Dear colleague,

In the Dodson–Tsao model a strained film annealed at fixed thickness either relaxes fastest at the very start, or first speeds up, passes a peak rate and then slows down. The ratio of two strains decides between these cases, as the problems below show.

My conventions are these. The film has thickness $h$ and lies on a thick (001) substrate. The misfit $f>0$ is the magnitude of the in-plane strain of the fully coherent film at the annealing temperature. The plastic strain $g$ is the part of the misfit that dislocations have taken up, so the remaining elastic strain is $f-g$. Strains and stresses are counted as magnitudes, and the formulas hold for tension and compression alike. Thickness and temperature $T$ are constant from the time $t=0$ onward, and $g(0)=0$ unless I say otherwise. A dot denotes a time derivative, and a prime the derivative of a function with respect to its argument.

## Problem 1. The strain that drives relaxation

Treat film and substrate as one elastically isotropic medium with constants $C_{11}$ and $C_{12}$, so that the shear modulus is $G=(C_{11}-C_{12})/2$ and Poisson's ratio is $\nu=C_{12}/(C_{11}+C_{12})$. Let the interface carry two equal, orthogonal sets of straight misfit dislocations, with total line length $\rho$ per unit area. Each Burgers vector has length $b$, makes the angle $\pi/3$ with its line, and has an edge component $b/2$ in the interface. Assume that the lines do not interact, and give each the elastic energy per unit length of a mixed dislocation with outer cutoff $h$ and core radius $r_c$,

$$E_\ell=\frac{Gb^2(1-\nu/4)}{4\pi(1-\nu)}\ln\frac{h}{r_c}.$$

The quantities $f$, $b$ and $r_c$ are assumed parameters of the model. Find the plastic strain at which the energy is least.

**Solution.** For an in-plane strain $\varepsilon$ in both directions and a normal strain $\varepsilon_z$, with their relative sign kept, the elastic energy density is

$$U=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

The free surface requires $\partial U/\partial\varepsilon_z=0$, so $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Substitution gives $U=M\varepsilon^2$ with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=2G\,\frac{1+\nu}{1-\nu},$$

and the film stress is $\sigma=M(f-g)$.

Each set of lines has the spacing $2/\rho$, and each line takes up a displacement $b/2$, so $g=b\rho/4$. The energy per unit area is therefore

$$W(g)=Mh(f-g)^2+\frac{4g}{b}E_\ell .$$

Its derivative is $W'(g)=-2Mh(a-g)$, where

$$a=f-\varepsilon_r(h),\qquad \varepsilon_r(h)=\frac{2E_\ell}{Mhb}=\frac{\Lambda}{h}\ln\frac{h}{r_c},\qquad \Lambda=\frac{b(1-\nu/4)}{4\pi(1+\nu)}. \tag{1}$$

If $a>0$, the energy is least at $g=a$, where the film retains the elastic strain $\varepsilon_r$. I call $a$ the available relaxation and $a-g$ the excess strain. If $a\le0$, adding dislocations raises the energy, and I take the film to stay coherent. The kinetics below assumes $a>0$.

## Problem 2. The rate law

The Dodson–Tsao model can be stated as three premises.

1. Dislocations glide at a speed proportional to the excess strain, $v=w(a-g)$, with $w=w_0\exp(-Q/k_BT)$. Here $Q$ is an activation energy and $k_B$ is Boltzmann's constant.
2. New misfit line is bred from the line already present and from a fixed population of sources. The sources count as an equivalent line length $\rho_0$ per unit area and relieve no strain themselves.
3. Each unit length of either kind breeds the new length $\beta(a-g)$ per unit distance of glide.

The positive constants $w_0$, $Q$, $\beta$ and $\rho_0$ are assumed parameters. Derive the equation for $g(t)$, and show that the film passes once through every value $0\le g<a$.

**Solution.** The premises combine to $\dot\rho=\beta(a-g)\,v\,(\rho+\rho_0)$. Multiply by $b/4$, and define the source strain $g_0=b\rho_0/4$ and the rate constant $K=\beta w$, which has the dimension of inverse time. The result is

$$\dot g=R(g)=K(a-g)^2(g+g_0). \tag{2}$$

One factor $a-g$ comes from the glide speed and the other from the breeding. The initial rate is $R(0)=Ka^2g_0$, so a coherent film needs $g_0>0$ to start relaxing.

Since $R$ is a polynomial, the uniqueness theorem for ordinary differential equations applies. The constant $g=a$ is a solution, and the solution that starts at $g=0$ therefore cannot reach it in a finite time. Because $R>0$ for $0\le g<a$, the plastic strain rises strictly. A rising, bounded solution tends to a zero of $R$, which here is $a$. The film thus visits each value in $0\le g<a$ once, and you can find the largest rate in time by maximizing $R$ over this interval.

## Problem 3. The largest rate

Find the maximum of $R(g)$ on $0\le g<a$ and the strain at which it occurs.

**Solution.** The product rule gives

$$R'(g)=K\left[(a-g)^2-2(a-g)(g+g_0)\right]=K(a-g)(a-2g_0-3g). \tag{3}$$

For $g<a$ the sign of $R'$ is that of the last factor, which changes from positive to negative at

$$g_*=\frac{a-2g_0}{3}. \tag{4}$$

At this point $a-g_*=2(a+g_0)/3$ and $g_*+g_0=(a+g_0)/3$, so

$$R_*=R(g_*)=\frac{4K}{27}(a+g_0)^3. \tag{5}$$

You can check that this is an upper bound without differentiating. Introduce

$$s=a+g_0,\qquad u=\frac{g+g_0}{s},\qquad q=\frac{g_0}{a},$$

so that $a-g=s(1-u)$ and $R=Ks^3u(1-u)^2$. The identity

$$\frac{4}{27}-u(1-u)^2=\left(u-\frac13\right)^2\left(\frac43-u\right)$$

has a right side that is nonnegative for $0<u<1$ and vanishes at $u=1/3$. Hence $R\le R_*$, with equality at $g=g_*$.

The film attains this bound if $g_*$ lies on its path, that is, if $g_0\le a/2$. For $g_0>a/2$ the point $g_*$ is negative, $R'$ is negative along the whole path, and the largest rate is the initial one. Together,

$$R_{\max}=\begin{cases}\dfrac{4K}{27}(a+g_0)^3, & g_0\le a/2,\\ Ka^2g_0, & g_0\ge a/2.\end{cases} \tag{6}$$

Both branches give $Ka^3/2$ at $g_0=a/2$. Equation (4) also shows that $g_*<a/3$: the peak comes before one third of the available relaxation has taken place.

## Problem 4. The condition for an incubation stage

I define an incubation stage as an initial interval of time during which the relaxation rate increases. Find the condition for such a stage and the factor by which the rate grows during it. Then extend the condition to a film that enters your anneal with a plastic strain $g_1$, where $0\le g_1<a$.

**Solution.** By the chain rule $\ddot g=R'(g)R(g)$. Since $R>0$, the film accelerates while $g<g_*$ and decelerates once $g>g_*$. At the start,

$$\ddot g(0)=K^2a^3g_0\,(a-2g_0).$$

For $g_0<a/2$ this is positive, and the acceleration lasts until $g$ reaches $g_*$, where the curve $g(t)$ has its single inflection point. For $g_0\ge a/2$ we have $g_*\le0$, so the rate falls at all $t>0$. An incubation stage therefore exists if and only if

$$g_0<\frac a2 . \tag{7}$$

The constant $K$ does not enter. The logarithmic derivative of the rate displays the two competing effects:

$$\frac{R'}{R}=\frac{1}{g+g_0}-\frac{2}{a-g}.$$

The first term is the fractional gain in breeding line per unit of plastic strain. The second is the fractional loss of excess strain, counted twice because the rate contains its square. At $g=0$ the gain wins if $1/g_0>2/a$, which is condition (7).

During the incubation stage the rate grows by the factor

$$\frac{R_*}{R(0)}=\frac{4(1+q)^3}{27q}=1+\frac{(1-2q)^2(q+4)}{27q}. \tag{8}$$

This factor diverges as $q\to0$ and tends to 1 as $q\to1/2$.

For the partly relaxed film, write $g=g_1+\tilde g$. The new variable starts from zero and obeys equation (2) with $a$ replaced by $a-g_1$ and $g_0$ by $g_0+g_1$. Condition (7) becomes $g_0+g_1<(a-g_1)/2$, which is $g_1<g_*$. The sum $s$ is unchanged by the replacement. Relaxation before the anneal thus leaves the peak rate unaltered as long as $g_1<g_*$, and removes the incubation stage once $g_1\ge g_*$.

## Problem 5. The course of the anneal

Integrate the rate law. Find the time $t_*$ of the peak and the manner in which $g$ approaches $a$.

**Solution.** In the variable $u$, equation (2) reads $\dot u=Ks^2u(1-u)^2$, with the initial value $u_0=q/(1+q)$. The partial fractions

$$\frac{1}{u(1-u)^2}=\frac1u+\frac1{1-u}+\frac1{(1-u)^2}$$

integrate to

$$Ks^2t=\Phi(u)-\Phi(u_0),\qquad \Phi(u)=\ln\frac{u}{1-u}+\frac1{1-u}.$$

Let $x=g/a$ be the completed fraction of the available relaxation. Then $u=(x+q)/(1+q)$ and $1-u=(1-x)/(1+q)$, so

$$Ks^2\,t=\ln\frac{x+q}{q(1-x)}+\frac{(1+q)\,x}{1-x}. \tag{9}$$

This holds for every $q>0$, with or without an incubation stage.

The peak lies at $u=1/3$, where $\Phi=3/2-\ln2$, while the initial value is $\Phi(u_0)=\ln q+1+q$. For $q<1/2$ the difference gives

$$Ks^2\,t_*=\ln\frac1{2q}+\frac12-q. \tag{10}$$

The right side decreases with $q$ and vanishes at $q=1/2$. The peak therefore moves to the start of the anneal just as condition (7) ceases to hold.

At late times $u\to1$ and $(1-u)\Phi(u)\to1$. Hence $Ks^2t\,(1-u)\to1$, or

$$a-g\sim\frac{1}{Ks\,t}\qquad(t\to\infty).$$

The excess strain decays as the inverse of the time, so in this limit you must double the annealing time to halve it.

## Problem 6. The incubation time

For $q<1/2$, draw the tangent to $g(t)$ at its steepest point, and define the incubation time $t_i$ as the time at which this tangent crosses $g=0$. Calculate $t_i$, prove that it is positive, and find its behavior at both ends of the range of $q$.

**Solution.** The tangent is the line $g_*+R_*(t-t_*)$, so $t_i=t_*-g_*/R_*$. Equations (4) and (5) give

$$Ks^2\,\frac{g_*}{R_*}=\frac{9(a-2g_0)}{4s}=\frac{9(1-2q)}{4(1+q)}.$$

Subtracting this from equation (10), we obtain

$$t_i=\frac{L(q)}{Ks^2},\qquad L(q)=\ln\frac1{2q}+\frac12-q-\frac{9(1-2q)}{4(1+q)}. \tag{11}$$

The derivative of $L$ factors through the same polynomial as equation (8):

$$L'(q)=-\frac1q-1+\frac{27}{4(1+q)^2}=-\frac{(1-2q)^2(q+4)}{4q(1+q)^2}.$$

It is negative for $0<q<1/2$, and $L(1/2)=0$. Thus $L$ is positive throughout the range in which the incubation stage exists.

Near the threshold put $q=1/2-\delta$. To leading order $L'=-4\delta^2$, so

$$L\sim\tfrac43\,\delta^3\qquad(\delta\to0).$$

The incubation time vanishes as the cube of the distance from the threshold. In the opposite limit, with $s=a(1+q)$,

$$Ka^2\,t_i-\ln\frac{a}{2g_0}\to-\frac74\qquad(q\to0).$$

In this limit each tenfold reduction of the source strain lengthens the incubation by $\ln 10/(Ka^2)$.

The two observables respond differently to the sources. At fixed $K$ and $a$, as $q$ runs from 0 to $1/2$, the incubation time runs through all positive values. The peak rate, which is proportional to $(1+q)^3$, changes by the finite factor $27/8$.

## Problem 7. The parameters from your curve

Suppose that you record the film stress during an anneal and find an incubation stage. From the record you take the total stress drop $\Delta\sigma=\sigma(0)-\sigma(\infty)$, the steepest slope $|\dot\sigma|_{\max}$, and the time at which the steepest tangent crosses the initial stress. Show that these three readings, together with $M$, determine $a$, $g_0$ and $K$ uniquely.

**Solution.** Since $\sigma=M(f-g)$, the readings give $a=\Delta\sigma/M$, $R_*=|\dot\sigma|_{\max}/M$ and $t_i$. By equations (5) and (11), the rate constant cancels from the combination

$$P=\frac{|\dot\sigma|_{\max}\,t_i}{\Delta\sigma}=\frac{R_*t_i}{a}=\frac4{27}(1+q)L(q). \tag{12}$$

We need to show that $P(q)$ takes each positive value once. Differentiating twice gives

$$P''(q)=\frac4{27}\left[2L'+(1+q)L''\right]=\frac{4}{27}\,\frac{(1-2q)(1+q)}{q^2},$$

which is positive for $0<q<1/2$. Both $L$ and $L'$ vanish at $q=1/2$, and so do $P$ and $P'$. The slope $P'$ therefore rises toward zero from below, and $P$ falls strictly, from infinity at $q\to0$ to zero at $q=1/2$.

Each positive reading of $P$ thus fixes one value of $q$. The remaining parameters follow as

$$g_0=qa,\qquad K=\frac{27R_*}{4a^3(1+q)^3}. \tag{13}$$

Equation (12) also gives you a test of the model. If two anneals differ in temperature but share $a$ and $g_0$, they must yield the same $P$, and by equation (9) their curves must coincide when plotted against $Kt$.

## Problem 8. The thicknesses that show incubation

Compare films of different thickness with the same $f$ and $g_0$. Restrict the model to $h>e\,r_c$, where $e$ is the base of the natural logarithm, and assume $f<\varepsilon_r(e\,r_c)$. Translate condition (7) into a condition on $h$.

**Solution.** From equation (1),

$$\varepsilon_r'(h)=\frac{\Lambda}{h^2}\left(1-\ln\frac h{r_c}\right),$$

so in the stated range $\varepsilon_r$ falls strictly and tends to zero. There is consequently one critical thickness $h_c$ at which $a=0$. If $g_0<f/2$, there is also one larger thickness $h_a$ at which $a=2g_0$. They solve

$$\varepsilon_r(h_c)=f,\qquad \varepsilon_r(h_a)=f-2g_0. \tag{14}$$

A film with $h\le h_c$ stays coherent. A film with $h_c<h\le h_a$ relaxes at a rate that falls from the start. A film with $h>h_a$ has an incubation stage. If $g_0\ge f/2$, no thickness in the range gives an incubation stage, because $a<f\le2g_0$.

## Problem 9. Ge-rich SiGe on Ge at 500 °C

Take a Ge-rich SiGe film of thickness 30 nm on Ge(001), coherent at the start and annealed at 500 °C. For Ge use the compiled values $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015, temperature not stated). I assume that they serve for both substrate and film at the annealing temperature, in the isotropic form of Problem 1.

I further assume a tensile misfit $f$ = 0.01, a Burgers vector of length $b$ = 0.4 nm, a core radius $r_c$ = 0.4 nm, and a rate constant $K$ = 50 s⁻¹ at this temperature. Three films, A, B and C, have the assumed source strains 0.00003, 0.001 and 0.004. All the results are those of this model film.

(a) Decide which films incubate, and find their largest rates and characteristic times.

(b) Find the thickness that each film must exceed to show incubation.

(c) With an assumed activation energy $Q$ = 1.5 eV, find the effect of a furnace that runs 10 K too hot, taking $a$ and $g_0$ as unchanged.

**Solution.** (a) The elastic constants give $M$ = 141 GPa and $\nu$ = 0.271. Equation (1) gives $\varepsilon_r$ = 0.00336 and $a$ = 0.00664. In all three films the stress falls from 1.41 GPa toward 0.475 GPa.

The threshold of condition (7) is $a/2$ = 0.00332. Films A and B lie below it and incubate, while film C lies above it and does not. Equations (4), (6), (9), (10) and (11) give the following values.

| Quantity | Film A | Film B | Film C |
|---|---|---|---|
| $q=g_0/a$ | 0.00452 | 0.151 | 0.602 |
| Initial rate (s⁻¹) | 6.61 × 10⁻⁸ | 2.20 × 10⁻⁶ | 8.82 × 10⁻⁶ |
| Largest rate (s⁻¹) | 2.20 × 10⁻⁶ | 3.30 × 10⁻⁶ | 8.82 × 10⁻⁶ |
| $g$ at the largest rate | 0.00219 | 0.00155 | 0 |
| Time of the largest rate (s) | 2340 | 531 | 0 |
| Incubation time (s) | 1340 | 62.7 | none |
| Time to $g=a/2$ (s) | 2880 | 1130 | 512 |
| Time to $g=9a/10$ (s) | 7480 | 5000 | 3120 |

In film A the rate grows by a factor of 33.2 before it peaks, and the steepest stress slope that you would record is 0.311 MPa/s. In film B the rate grows by a factor of 1.50. Going from A to B raises the peak rate by a factor of 1.50 and shortens the incubation time by the larger factor 21.4.

For film C, equation (4) gives the negative value −4.53 × 10⁻⁴, which the film never visits. Equation (5) would give 8.92 × 10⁻⁶ s⁻¹, which exceeds the largest rate of this film, the initial one in the table.

A rise to a peak appears only in the two films with $g_0<a/2$, as you can see from the rates plotted against time, which follow from equations (2) and (9) with $a$ = 0.00664 and $K$ = 50 s⁻¹. Film A starts almost at rest and peaks at 2340 s, while film B, with more sources, peaks already at 531 s. Film C slows down from the start.

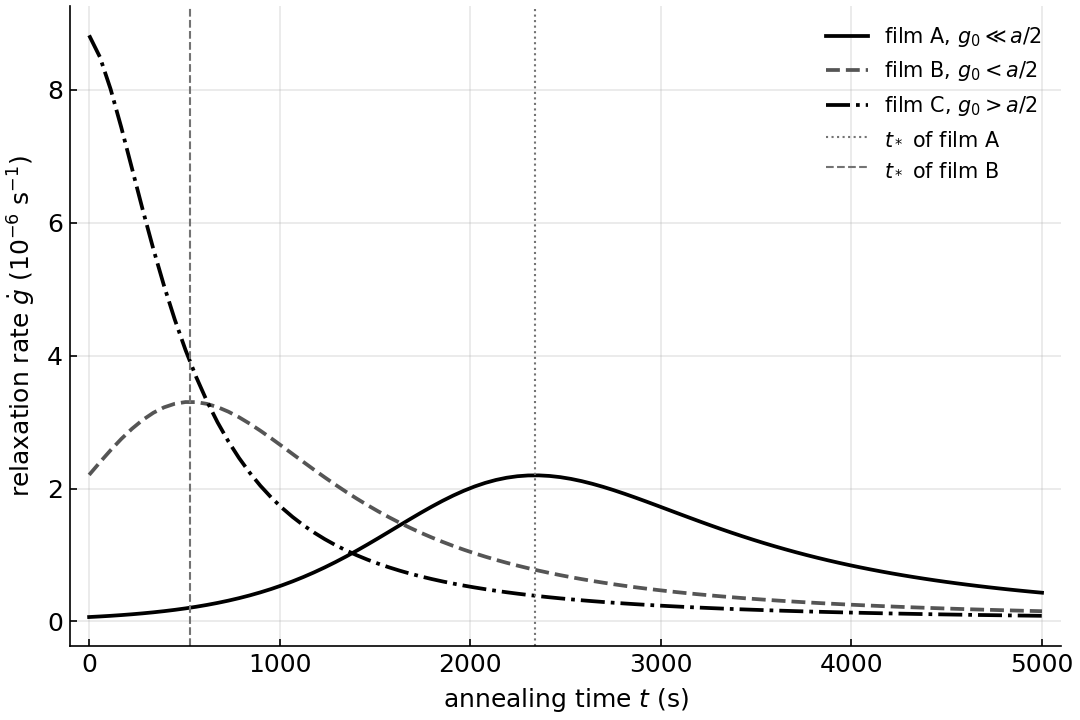

(b) The value $\varepsilon_r(e\,r_c)$ = 0.0215 exceeds $f$, and all three source strains are below $f/2$, so equation (14) has both of its roots. The critical thickness is $h_c$ = 6.51 nm. Incubation requires a thickness above 6.57 nm for film A, 9.12 nm for film B and 58.1 nm for film C. The given 30 nm exceeds the first two and falls short of the third, in agreement with part (a).

(c) By the first premise of Problem 2, raising the absolute temperature from $T$ = 773.1 K by $\Delta T$ multiplies $K$ by

$$\exp\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T+\Delta T}\right)\right],$$

which here equals 1.33. Every rate in the table is multiplied by this factor, and every time is divided by it. The incubation time of film A becomes 1010 s. The strains at the peak are unchanged, and film C still has no incubation stage.

## Problem 10. A fourth film in the same anneal

A fourth Ge-rich film on Ge, with the same model modulus $M$, is annealed at 500 °C. Take as made-up readings a total stress drop of 900 MPa, a steepest slope of 0.35 MPa/s and an incubation time of 1000 s. Find its source strain and rate constant, and locate its peak.

**Solution.** The readings give $a$ = 0.00637, $R_*$ = 2.48 × 10⁻⁶ s⁻¹ and $P$ = 0.389. The unique root of equation (12) is $q$ = 0.00665, which is below $1/2$ as condition (7) requires. Equation (13) then gives $g_0$ = 4.24 × 10⁻⁵ and $K$ = 63.4 s⁻¹.

By equations (4), (8) and (10), your record of this film should show its steepest slope at $t_*$ = 1850 s, when the plastic strain has reached $g_*$ = 0.00210 and the stress has fallen by 296 MPa. At that moment the film relaxes 22.7 times as fast as it did at the start of the anneal.